Overlay error from mask non-flatness under oblique illumination

Statement

A reflective mask is lit at a chief-ray angle θ from its normal. Where its patterned surface lies at a height h above the nominal plane, the wafer image moves along the axis that lies in the plane of incidence and stays fixed along the axis perpendicular to it. With y–z as the plane of incidence,

ΔX = 0,  ΔY = h tan θ / M_y,  (1)

where M_y is the reduction in the plane of incidence. Two layers exposed in the same geometry, with local mask heights h₁ and h₂, therefore have an overlay error (layer 2 minus layer 1) of (h₂ − h₁) tan θ / M_y along Y.

Premises and conventions

The nominal mask plane is z = 0. The z axis points from the mask toward the projection optics, so h > 0 means a raised surface. The incoming chief ray has the direction (0, sin θ, −cos θ), with 0 < θ < π/2, and the reflected chief ray has the direction

u = (0, sin θ, cos θ).  (2)

The height is constant over the region that forms the image of a feature. Multilayer and absorber are raised together, without tilt or in-plane strain.

The optics is free of aberrations and symmetric under x → −x. It images the plane z = 0 onto the wafer with inversion:

X = −x/M_x,  Y = −y/M_y,  (3)

with positive reductions M_x and M_y. The wafer stays in this image plane. The image position of a feature is the point where the reflected chief ray through that feature meets the wafer. Apparent displacements in the plane z = 0 are written δx, δy, and those on the wafer ΔX, ΔY.

The numerical case has h = 50 nm, θ = 6° and M_x = M_y = 4. The height is the local flatness residual of one mask, and the other layer is printed from a flat mask.

A wrong attempt

The following four lines lead to a wrong answer.

(W1) The reflected chief ray is the mask normal turned about the x axis through an angle of size θ.

(W2) A ray inclined by θ travels sideways by h tan θ while it crosses the height h.

(W3) The tilt is about x, so the sideways travel is entered on the x axis: δx = −h tan θ, δy = 0.

(W4) Equation (3) then gives ΔX = h tan θ / M_x = 1.31 nm and ΔY = 0. (Wrong.)

The symptom

The answer breaks a symmetry of the arrangement. Take a feature that is symmetric about x = 0, such as a line running along y, and reflect the whole arrangement in the plane of incidence, x → −x. The feature, its height, the optics and both chief rays are unchanged, the rays because they have no x component. The image must therefore be unchanged too.

The reflection turns a displacement (ΔX, ΔY) into (−ΔX, ΔY). Hence ΔX = −ΔX, and ΔX = 0 for every h. Line (W4) moves the image toward +X although nothing in the arrangement distinguishes +X from −X.

A check of the magnitude does not reveal the fault. For M_x = M_y the wrong displacement has the same length as the one in (1), so the direction has to be tested.

The faulty line

The fault is in (W3), which takes the axis of the rotation for the direction of the displacement. Lines (W1) and (W2) are true. A rotation about x leaves the x component of a vector unchanged and mixes its y and z components: it carries the normal (0, 0, 1) into the vector u of (2). The sideways travel of the ray is thus along y, while the x axis is perpendicular to the plane of incidence. The line must read δx = 0, δy = −h tan θ.

The mended derivation

A feature at (x₀, y₀) on the raised surface sits at the point (x₀, y₀, h). The reflected chief ray through it is

r(t) = (x₀, y₀ + t sin θ, h + t cos θ),

where t is the signed distance along the ray. Extended to the nominal plane, this line reaches z = 0 at t = −h/cos θ, at the point (x₀, y₀ − h tan θ, 0). The optics receives the same ray as it would from a feature at that point on a flat mask. The apparent displacement is therefore

δx = 0,  δy = −h tan θ.  (4)

Inserting (4) into (3) gives ΔX = 0 and ΔY = h tan θ / M_y, which is (1). The two minus signs cancel, and M_x drops out because it divides a zero displacement.

Confirmation with waves

Treat the light as a scalar wave of wavelength λ, with k = 2π/λ and time factor exp(−iωt), incident along the chief ray. The flat mask sends out plane waves with transverse wave vectors (k_x, k_y) and

k_z = √(k² − k_x² − k_y²).

If E₀(x, y, z) is the total field for the flat mask, the field for the raised mask is exp(−ikh cos θ) E₀(x, y, z − h). The translation carries the solution along with the mask, and the prefactor restores the original incident wave. Each outgoing wave is consequently multiplied by

exp[−ih(k cos θ + k_z)].  (5)

The term k cos θ comes from the illumination and is common to all outgoing waves, so it moves no intensity pattern. The displacement comes from the variation of k_z.

Write k_x = q_x and k_y = k sin θ + q_y. At the chief ray, ∂k_z/∂k_x = 0 and ∂k_z/∂k_y = −tan θ. To first order in q, the factor (5) is a constant phase times exp(iq_y h tan θ). By the Fourier shift theorem the field envelope at (x, y) takes the value it formerly had at (x, y + h tan θ), which is the displacement (4).

A grating tests both axes without this expansion. Let its pitch on the mask be p, put g = 2π/p, and form the image from the orders +1 and −1, both taken to propagate and to pass the optics.

For a grating periodic in x, the orders have (k_x, k_y) = (±g, k sin θ). Their values of k_z are equal, so (5) gives them the same phase and their fringes stay in place, contrary to (W4).

For a grating periodic in y, the orders have the z components k₊ and k₋, with k± = √[k² − (k sin θ ± g)²]. Their fringes vary as cos[2gy − h(k₊ − k₋) + φ₀], where φ₀ is the phase difference for the flat mask. The fringes move by δy = h(k₊ − k₋)/(2g). Since k₊² − k₋² = −4gk sin θ, the wafer displacement is

ΔY = 2hk sin θ / [M_y(k₊ + k₋)].  (6)

As g → 0, both k₊ and k₋ tend to k cos θ, and (6) becomes (1). For λ = 13.5 nm and an assumed model pitch p = 200 nm, equation (6) gives 1.317 nm in the numerical case. This model value exceeds the chief-ray value of 1.314 nm by 0.23 percent.

The wafer displacement ΔY from (6) is plotted against the pitch p of a grating periodic in y, for h = 50 nm, θ = 6°, M_y = 4 and λ = 13.5 nm, with both orders taken to pass the optics at every pitch. It lies above the chief-ray value (1) throughout and approaches it as the pitch grows. The two differ appreciably only for fine gratings, whose orders leave at large angles to the chief ray.

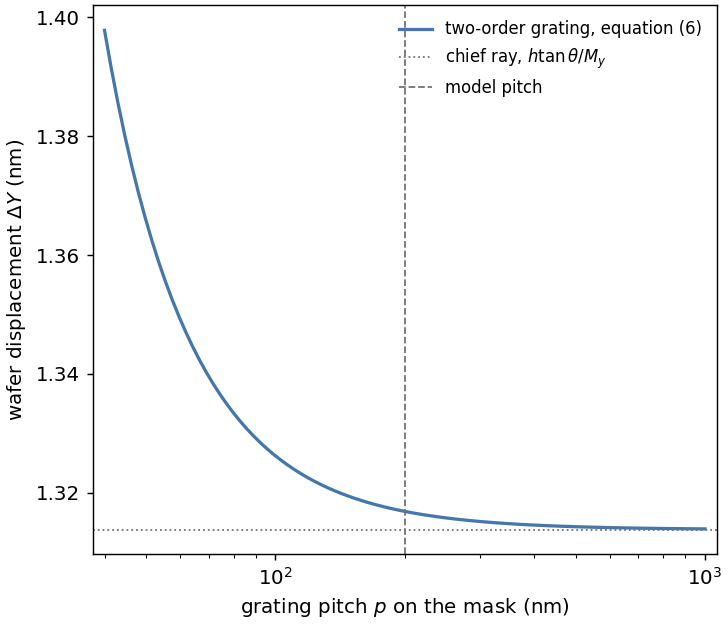

Size of the error

In the numerical case the apparent displacement at the mask has the size h tan θ = 5.26 nm. On the wafer it is d = h tan θ / M_y = 1.31 nm, or 0.0263 nm per nanometre of height. As vectors (ΔX, ΔY):

Correct displacement: (0, 1.31) nm
Wrong displacement: (1.31, 0) nm
Wrong minus correct: (1.31, −1.31) nm

The wrong answer is turned through a right angle from the correct one, and its error has the length √2 d = 1.86 nm.

If the wrong displacement is subtracted as an overlay correction, the residual is (−d, d). The full error of 1.31 nm remains along Y, and a new error of the same size appears along X. The overlay error grows from 1.31 nm without correction to 1.86 nm, an increase of 41 percent, whereas subtracting (1) cancels the chief-ray displacement.